# Acid density and diffusivity from the noise of a time-integrated acid field

## Statement

**Model.** At the end of exposure, point acids lie in a model ArF resist as a homogeneous Poisson process of number density $n$. During a bake of length $t$ no acid is created or lost. Each acid spreads as a concentration with constant diffusivity $D$ in an unbounded film. An acid that starts at $\mathbf r_i$ contributes, after time $a$,

$$g(\mathbf r-\mathbf r_i,a)=\frac{1}{(4\pi Da)^{3/2}}\exp\!\left(-\frac{|\mathbf r-\mathbf r_i|^2}{4Da}\right).$$

The starting positions are the source of randomness; the spreading is deterministic. Two fields are compared:

- the final field $F(\mathbf r)=\sum_i g(\mathbf r-\mathbf r_i,t)$;
- the time-averaged field $A(\mathbf r)=\sum_i \frac1t\int_0^t g(\mathbf r-\mathbf r_i,a)\,da$.

The time-integrated field is $tA$. Its relative variance equals that of $A$, because the factor $t$ cancels.

**Noise laws.** Let $s_A$ and $s_F$ be the standard deviations of $A$ and $F$ at a fixed point, each divided by its mean. Let $\rho$ be the correlation coefficient of $F$ at two points a distance $\ell$ apart. Then

$$s_A^2=\frac{4(2-\sqrt2)}{n(4\pi Dt)^{3/2}},\qquad s_F^2=\frac{1}{n(8\pi Dt)^{3/2}},\qquad \rho=\exp\!\left(-\frac{\ell^2}{8Dt}\right).$$

The ratio of the two relative variances contains no parameter of the model:

$$\frac{s_A^2}{s_F^2}=16(\sqrt2-1),$$

which is 6.63.

**Inversion.** With $L=\ln(1/\rho)$ and $0<\rho<1$,

$$D=\frac{\ell^2}{8tL},\qquad n=\frac{4(2-\sqrt2)}{s_A^2}\left(\frac{2L}{\pi\ell^2}\right)^{3/2}.$$

**Errors.** Let $\delta s_A$ and $\delta\rho$ be independent standard errors, and let $t$ and $\ell$ be known without error. To first order, the relative standard errors $u_D$ and $u_n$ of $D$ and $n$ are

$$u_D=\frac{\delta\rho}{\rho L},\qquad u_n=\sqrt{\left(\frac{2\,\delta s_A}{s_A}\right)^2+\left(\frac{3\,u_D}{2}\right)^2}.$$

## Problem

A calculation of the model prints the values below for a bake of $t=$ 60 s. Its inputs $n$ and $D$ are withheld. The values are made for this exercise and rounded as data are. The standard errors include the rounding. Each row comes from its own set of random starting positions, so the three errors are independent.

| Quantity | Value | Standard error |
|---|---:|---:|
| $s_A$, time-averaged field | 0.075 | 0.001 |
| $s_F$, final field | 0.0292 | 0.0004 |
| $\rho$, final field at $\ell=$ 20 nm | 0.435 | 0.005 |

Infer $D$ and $n$ with their errors from $s_A$ and $\rho$. Use $s_F$ to test whether the data agree with the model.

## Proof of the noise laws

**Sums over Poisson points.** Campbell's theorem applies to functions $f$ and $h$ that are integrable and square integrable. For a homogeneous Poisson process of density $n$ it gives

$$\Big\langle\sum_i f(\mathbf r_i)\Big\rangle=n\int f\,d^3r,\qquad \mathrm{Cov}\Big(\sum_i f(\mathbf r_i),\sum_i h(\mathbf r_i)\Big)=n\int fh\,d^3r.$$

The kernel $g$ integrates to 1 over space at every time $a>0$, and so does its time average. Both fields therefore have mean $n$.

**Overlap of two kernels.** The convolution of two Gaussians is a Gaussian whose variance is the sum of theirs. Along each axis the variances are $2Da$ and $2Db$, so

$$\int g(\mathbf r,a)\,g(\mathbf r-\boldsymbol\ell,b)\,d^3r=g(\boldsymbol\ell,a+b).$$

**Final field.** Setting $a=b=t$ gives the covariance $n\,g(\boldsymbol\ell,2t)$. At $\ell=0$ this is the variance $n/(8\pi Dt)^{3/2}$. Division by $n^2$ gives $s_F^2$. Division of the covariance by the variance gives $\rho=\exp[-\ell^2/(8Dt)]$.

**Time-averaged field.** The integrand is positive, so the integrals over space and time may be exchanged. The overlap at $\ell=0$ then gives

$$s_A^2=\frac{1}{nt^2}\int_0^t\!\!\int_0^t\frac{da\,db}{[4\pi D(a+b)]^{3/2}}.$$

The inner integral is

$$\int_0^t\frac{db}{(a+b)^{3/2}}=\frac{2}{\sqrt a}-\frac{2}{\sqrt{a+t}}.$$

Integration over $a$ gives

$$4\sqrt t-4\left(\sqrt{2t}-\sqrt t\right)=4(2-\sqrt2)\sqrt t.$$

Insertion into $s_A^2$ leaves $t^{1/2}/t^2=t^{-3/2}$ and proves the law. The result is finite, so the time-averaged kernel is square integrable, as Campbell's theorem requires.

**Second route.** The substitution $z=r/\sqrt{4Da}$ turns the time average of one kernel into

$$\frac1t\int_0^t g(\mathbf r,a)\,da=\frac{1}{4\pi Dtr}\,\mathrm{erfc}\!\left(\frac{r}{\sqrt{4Dt}}\right).$$

Its square, integrated over space with $x=r/\sqrt{4Dt}$, is

$$\frac{\sqrt{4Dt}}{4\pi D^2t^2}\int_0^\infty \mathrm{erfc}^2(x)\,dx.$$

Two integrations by parts give

$$\int_0^\infty\mathrm{erfc}^2(x)\,dx=\frac{4}{\sqrt\pi}\int_0^\infty x\,e^{-x^2}\mathrm{erfc}(x)\,dx=\frac{4}{\sqrt\pi}\left(\frac12-\frac{1}{2\sqrt2}\right)=\frac{2-\sqrt2}{\sqrt\pi}.$$

The spatial integral is thus $(2-\sqrt2)/[2(\pi Dt)^{3/2}]$. This equals $4(2-\sqrt2)/(4\pi Dt)^{3/2}$, and division by $n$ returns $s_A^2$.

**Ratio.** Since $(8\pi Dt)^{3/2}=2\sqrt2\,(4\pi Dt)^{3/2}$,

$$\frac{s_A^2}{s_F^2}=8\sqrt2\,(2-\sqrt2)=16(\sqrt2-1).$$

**Weight of early times.** If both time integrals stop at $t/2$ while the prefactor $1/t^2$ is kept, the double integral becomes $4(2-\sqrt2)\sqrt{t/2}$. One quarter of the square of time pairs $(a,b)$ therefore supplies the fraction $1/\sqrt2$ of the variance, or 70.7 percent. The compact kernels of the first half of the bake thus carry most of the noise in the time average.

## Proof of the inversion and its errors

**Two parameters from two data.** Both noise amplitudes depend on $n$ and $D$ through the product $nD^{3/2}$. They cannot separate the two parameters, even when both are known without error. The correlation coefficient contains $D$ but not $n$, and solving it for $D$ gives $D=\ell^2/(8tL)$. It follows that

$$4\pi Dt=\frac{\pi\ell^2}{2L}.$$

Insertion into the law for $s_A^2$ gives the stated $n$. The bake time has cancelled from $n$: an error in $t$ changes the inferred $D$ and leaves the inferred $n$ unchanged.

**First-order changes.** Since $dL=-d\rho/\rho$,

$$\frac{dD}{D}=-\frac{dL}{L}=\frac{d\rho}{\rho L}.$$

The density varies as $s_A^{-2}L^{3/2}$, hence

$$\frac{dn}{n}=-2\frac{ds_A}{s_A}-\frac32\,\frac{d\rho}{\rho L}.$$

Independent errors add in quadrature, which gives $u_D$ and $u_n$. The error in $\rho$ enters both parameters with opposite signs. Their errors therefore have the correlation coefficient

$$r_{Dn}=-\frac{3u_D}{2u_n}.$$

In the product $nD^{3/2}$ the error of $\rho$ cancels to first order, and the relative error $2\,\delta s_A/s_A$ remains.

**Choice of distance.** For a fixed $\delta\rho$, the error $u_D$ is smallest where $-\rho\ln\rho$ is largest. The derivative $-\ln\rho-1$ vanishes at $\rho=1/e$, and the second derivative $-1/\rho$ is negative. The best separation is therefore $\ell=\sqrt{8Dt}$.

## Solution

**Diffusivity.** The measured correlation gives $L=$ 0.832. Hence

$$D=\frac{\ell^2}{8tL}$$

is 1.001 nm²/s. Its relative error is 1.4 percent, so its standard error is 0.014 nm²/s.

Raising and lowering $\rho$ by one standard error in the full formula gives 1.015 and 0.987 nm²/s. Half their difference agrees with the first-order error to within one percent of that error.

**Density.** The diffusion volume $(4\pi Dt)^{3/2}$ is 2.07 × 10⁴ nm³. The law for $s_A^2$ then gives $n=$ 0.0201 nm⁻³. The two contributions to its relative error are:

- from $s_A$: $2\,\delta s_A/s_A$, or 2.7 percent;
- from $\rho$: $3u_D/2$, or 2.1 percent.

Together they give $u_n=$ 3.4 percent, a standard error of 0.0007 nm⁻³. The noise amplitude contributes the larger part. The correlation coefficient between the errors of $D$ and $n$ is −0.61.

**Best separation for these data.** With the inferred $D$, $\sqrt{8Dt}$ is 21.9 nm. A correlation measured there with the same $\delta\rho$ would give $u_D=e\,\delta\rho$, or 1.36 percent, against 1.38 percent at the separation used.

The plot below shows $u_D$ and $u_n$ against the separation $\ell$, with $D$ fixed at its inferred value, $\delta\rho=$ 0.005, $s_A=$ 0.075 and $\delta s_A=$ 0.001. Both errors are smallest at $\ell=\sqrt{8Dt}$, and the separation used, 20 nm, lies in the flat region around this minimum. At much shorter or longer separations both errors rise strongly.

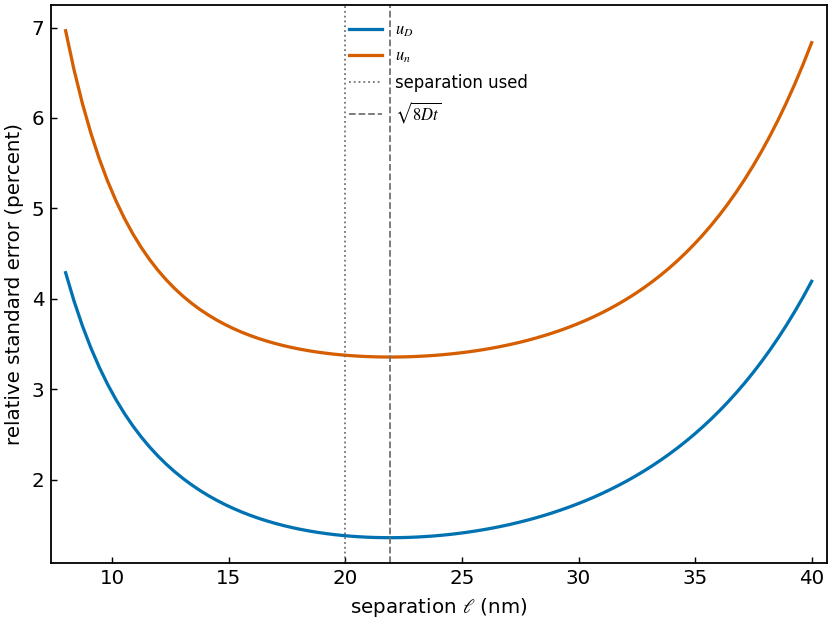

**Test with the final field.** The data give $Q=s_A^2/s_F^2=$ 6.60. Its standard error follows from the independent errors of the two amplitudes:

$$\delta Q=2Q\sqrt{\left(\frac{\delta s_A}{s_A}\right)^2+\left(\frac{\delta s_F}{s_F}\right)^2},$$

which is 0.25. The model requires $16(\sqrt2-1)=$ 6.63. The difference is smaller than one standard error, so the data are consistent with the model. This test needs neither $n$ nor $D$.

**Effect of confusing the fields.** If $s_A$ were inserted into the law for the final field, the inferred density would be

$$n'=\frac{1}{s_A^2(8\pi Dt)^{3/2}}=\frac{n}{16(\sqrt2-1)},$$

or 0.00303 nm⁻³. The inferred $D$ would not change, because it comes from $\rho$. The density therefore depends on assigning the noise amplitude to the correct field.

**Answer.** $D=$ 1.001 ± 0.014 nm²/s and $n=$ 0.0201 ± 0.0007 nm⁻³, with one standard error quoted for each.